Gap suppression in the Owen–Scalapino and Parker models

Statement

Consider a uniform weak-coupling BCS superconductor with zero-temperature gap Δ₀, transition temperature Tc and constant single-spin density of states N₀. Its quasiparticles have density n_qp, occupation f(E) and energy E = √(ξ² + Δ²), where ξ is the normal-state energy measured from the Fermi level. Both f and the gap Δ are taken to settle before recombination acts. Put n = n_qp/(4N₀Δ₀) and d = Δ/Δ₀.

In the Owen–Scalapino (μ*) model, f is a Fermi function with chemical potential μ* at the lattice temperature, here T = 0. Then

d³ = (√(d² + n²) − n)².  (1)

Solutions with d > 0 end at n = 1/(3√3) = 0.192, where d = 1/3.

In the Parker (T*) model, f = 1/(exp(E/kT*) + 1) with an effective temperature T*. The gap closes continuously at n = kTc ln 2/Δ₀ = 0.393.

Both models give d ≈ 1 − 2n as n → 0.

Proof

Count both spins and both signs of ξ. Subtract from the BCS gap equation its form for f = 0, and send the cutoff to infinity:

n = ∫f dξ/Δ₀,  ln(1/d) = 2∫f dξ/E = 2n⟨Δ₀/E⟩.  (2)

Integrals run from 0 to ∞, and the average has weight f. As n → 0 the occupied energies approach Δ₀, so 1 − d ≈ 2n.

In the μ* model, f = 1 for ξ < nΔ₀ and vanishes above. Hence ln(1/d) = 2 arsinh(n/d), which exponentiates to (1) and inverts to

n = (1 − d)√d/2.  (3)

The right side peaks at d = 1/3 with the value 1/(3√3). We follow the branch starting at d = 1, on which d falls as n rises.

In the T* model, substituting ξ = Δ sinh u and b = Δ/kT* gives

ln(1/d) = 2∫du/(exp(b cosh u) + 1),
n/d = ∫cosh u du/(exp(b cosh u) + 1).  (4)

This is the equilibrium gap at T*. Raising T* increases n and lowers Δ continuously to zero at the BCS value kTc = Δ₀ exp(γ)/π, with γ Euler's constant. There ∫f dξ = kTc ln 2.

Question

A model metal film of thickness w = 50 nm absorbs a laser pulse of fluence Φ = 2 nJ/cm². Assume Δ₀ = 0.6 meV, N₀ = 10 eV⁻¹ nm⁻³ and a uniform yield of η = 0.5 quasiparticles per absorbed energy Δ₀. Then

n = ηΦ/(4N₀Δ₀²w) = 0.0867.

How does the gap respond to each of the following changes?

Reasoning

A. Doubling Φ doubles n and lowers the gap. By (3) the μ* loss is 1 − d = 2n/√d, so it more than doubles.

B. Doubling w halves n and raises the gap. The μ* loss falls below half.

C. Halving Δ₀ quadruples n, which then lies between the two limits. The μ* model has no gapped solution, while a reduced T* gap survives.

D. Switching from the μ* to the T* distribution at fixed n moves quasiparticles to higher energies. This lowers ⟨Δ₀/E⟩, so by (2) the gap rises.

Calculation

Solving (3) and (4) for the model film gives:

Case | n | 1 − 2n | d (μ*) | d (T*)
Initial | 0.087 | 0.827 | 0.807 | 0.845
A | 0.173 | 0.653 | 0.518 | 0.681
B | 0.043 | 0.913 | 0.909 | 0.923
C | 0.347 | 0.306 | none | 0.262

Change A multiplies the loss by 2.50 (μ*) or 2.06 (T*), and change B by 0.471 or 0.499. Change D raises the initial gap from 0.484 to 0.507 meV. The initial film's gapped solution ends at Φ = 4.44 nJ/cm² in the μ* model and at 9.07 nJ/cm² in the T* model.

The fluence Φ is varied in the plot up to the end of the μ* solution, with w = 50 nm, Δ₀ = 0.6 meV, N₀ and η held fixed. Both gaps follow 1 − 2n at low fluence, but the μ* gap then falls ever more steeply and reaches d = 1/3 with a vertical tangent at Φ = 4.44 nJ/cm². The T* gap is the larger throughout and stays close to the straight line over this range.

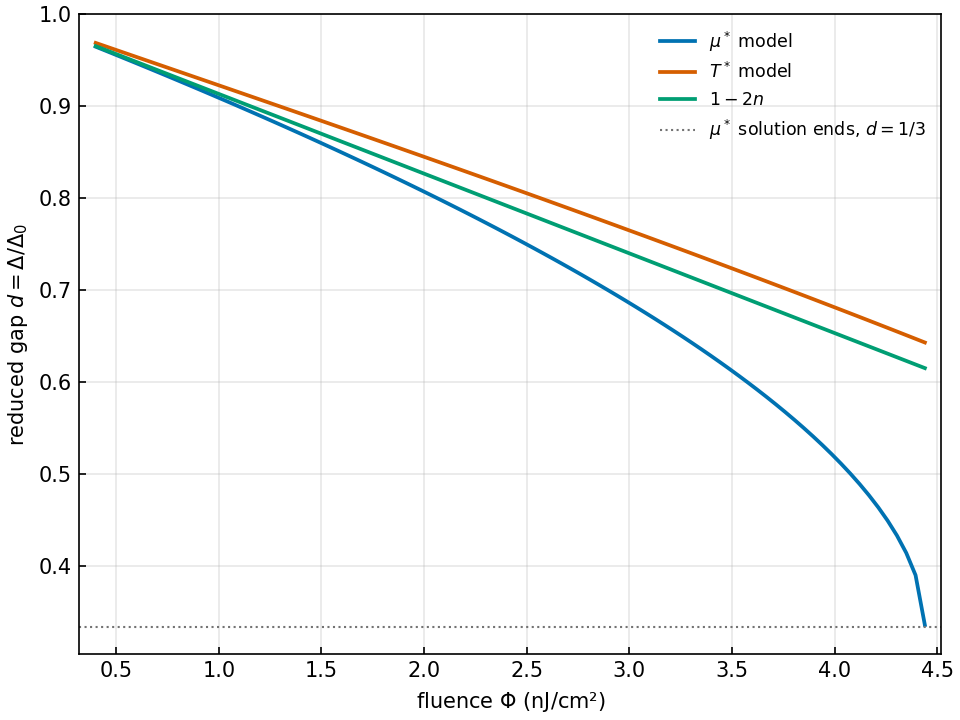

